At zero pressure, three textbook estimates of the Grüneisen parameter $\gamma=-d\ln\Theta/d\ln V$, with $\Theta$ the Debye temperature and $V$ the volume, differ by fixed steps of 1/3. Slater's elastic solid with constant Poisson ratio $\nu$ gives the largest value, the Dugdale-MacDonald chain the middle one, and an atom in a cage of fixed neighbours (free volume) the smallest. Here the same three are followed under compression, all from one model Morse binding curve and with $\Theta$ matched at the zero-pressure volume $V_0$.

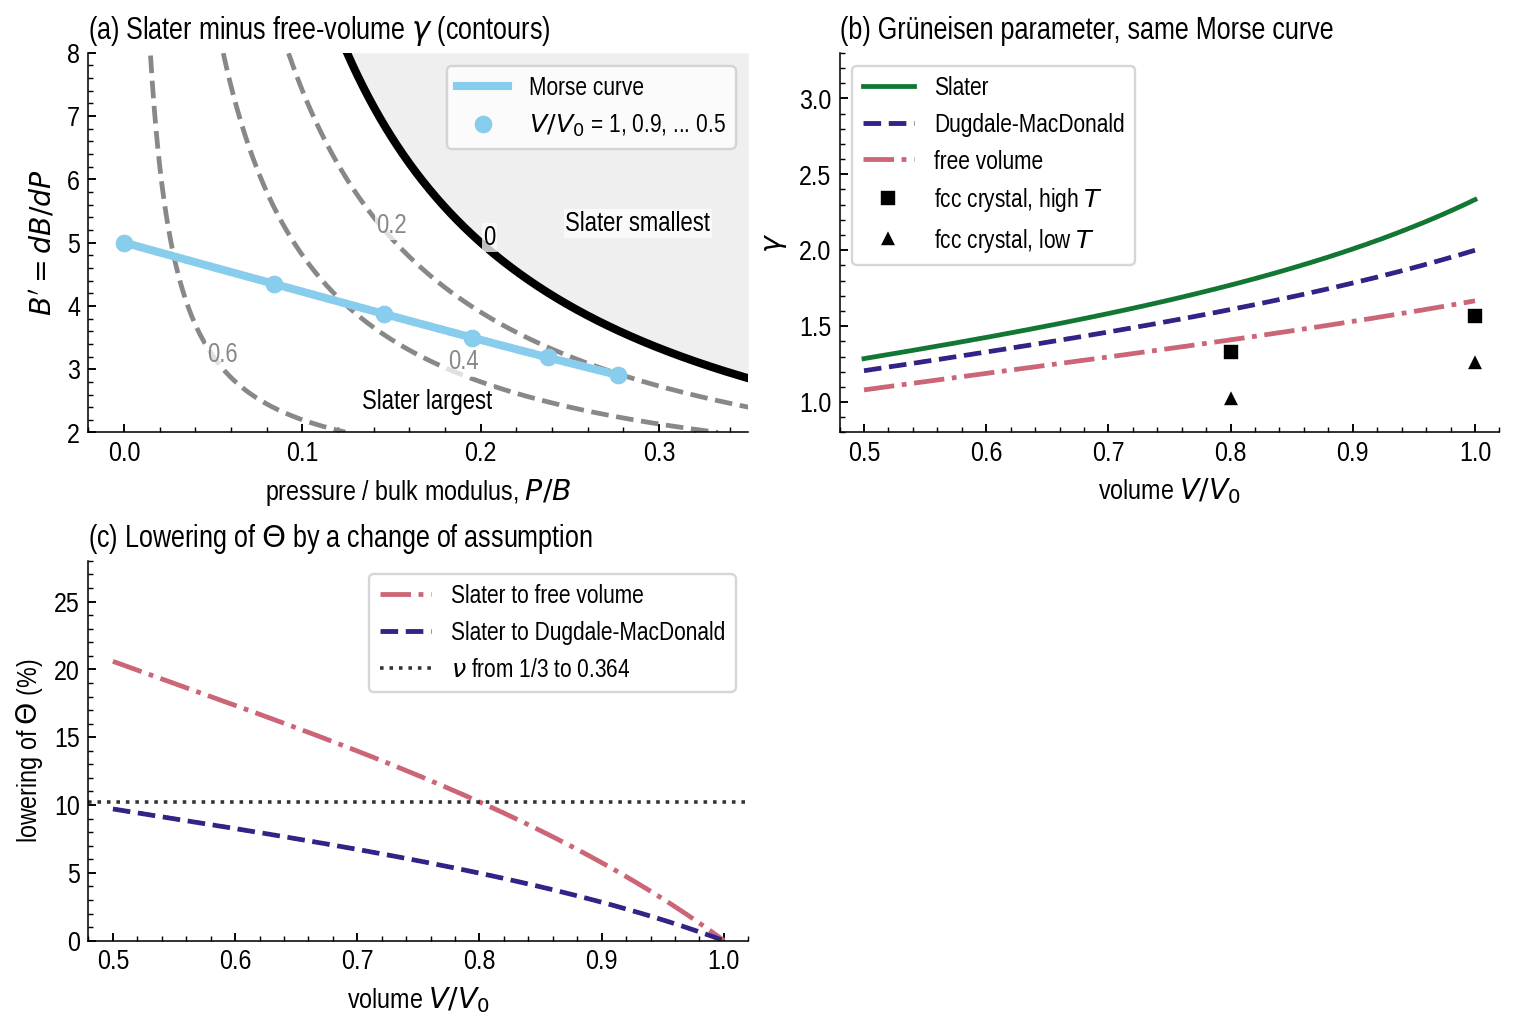

The order carries over; the steps do not. In (a), the blue path starts at a Slater-to-free-volume gap of 2/3 and ends almost on the contour marked 0.2. The gap would vanish on the black line, where the pressure $P$, the bulk modulus $B$ and $B'=dB/dP$ satisfy $PB'=B$. The path stays below that line throughout the range drawn.

For $\Theta$ the trend is the opposite: the disagreement in (c) grows while the gap in $\gamma$ closes, because $\Theta$ accumulates the gap over the whole compression. Relative to Slater, the free-volume $\Theta$ is smaller by the factor $\sqrt{1-4P/(3B)}$.

The dotted line supplies a yardstick: changing $\nu$ from 1/3 to 0.364 lowers $\Theta$ by about 10%, at any volume. For the free-volume assumption to cost as much, we need

$$1-\frac{4P}{3B}\approx0.90^2=0.81,\qquad \frac PB\approx0.14 .$$

One dot in (a) lies very near this value. Count the dots from the left to get its volume, then check it against the crossing in (c). At weaker compression, this change of $\nu$ matters more for $\Theta$ than the choice among the three models. The step from Slater to Dugdale-MacDonald stays below the yardstick over the whole range, and below 3% for the first tenth of the compression.

For $\gamma$ the ranking reverses. A volume-independent change of $\nu$ multiplies $\Theta$ by a constant and drops out of the logarithmic derivative, so its effect is exactly zero. The choice of model has its greatest effect at $V_0$, where Slater's $\gamma$, and with it the classical thermal expansion, is 40% above the free-volume value.

A still larger effect appears when the same binding curve belongs to an fcc crystal with central forces between nearest neighbours. Measure down from the green curve in (b). At $V_0$ the triangle lies about 1.1 below it, while the three models span only 0.7. At the smaller volume with symbols, the distances are about 0.75 and 0.35. The model spread has roughly halved, but the low-temperature miss has shrunk less. In this crystal, compression stiffens the long sound waves less than it raises $B$, so Slater's fixed ratio between the two fails. Metals also have other forces, so the size of this miss cannot be transferred to them directly.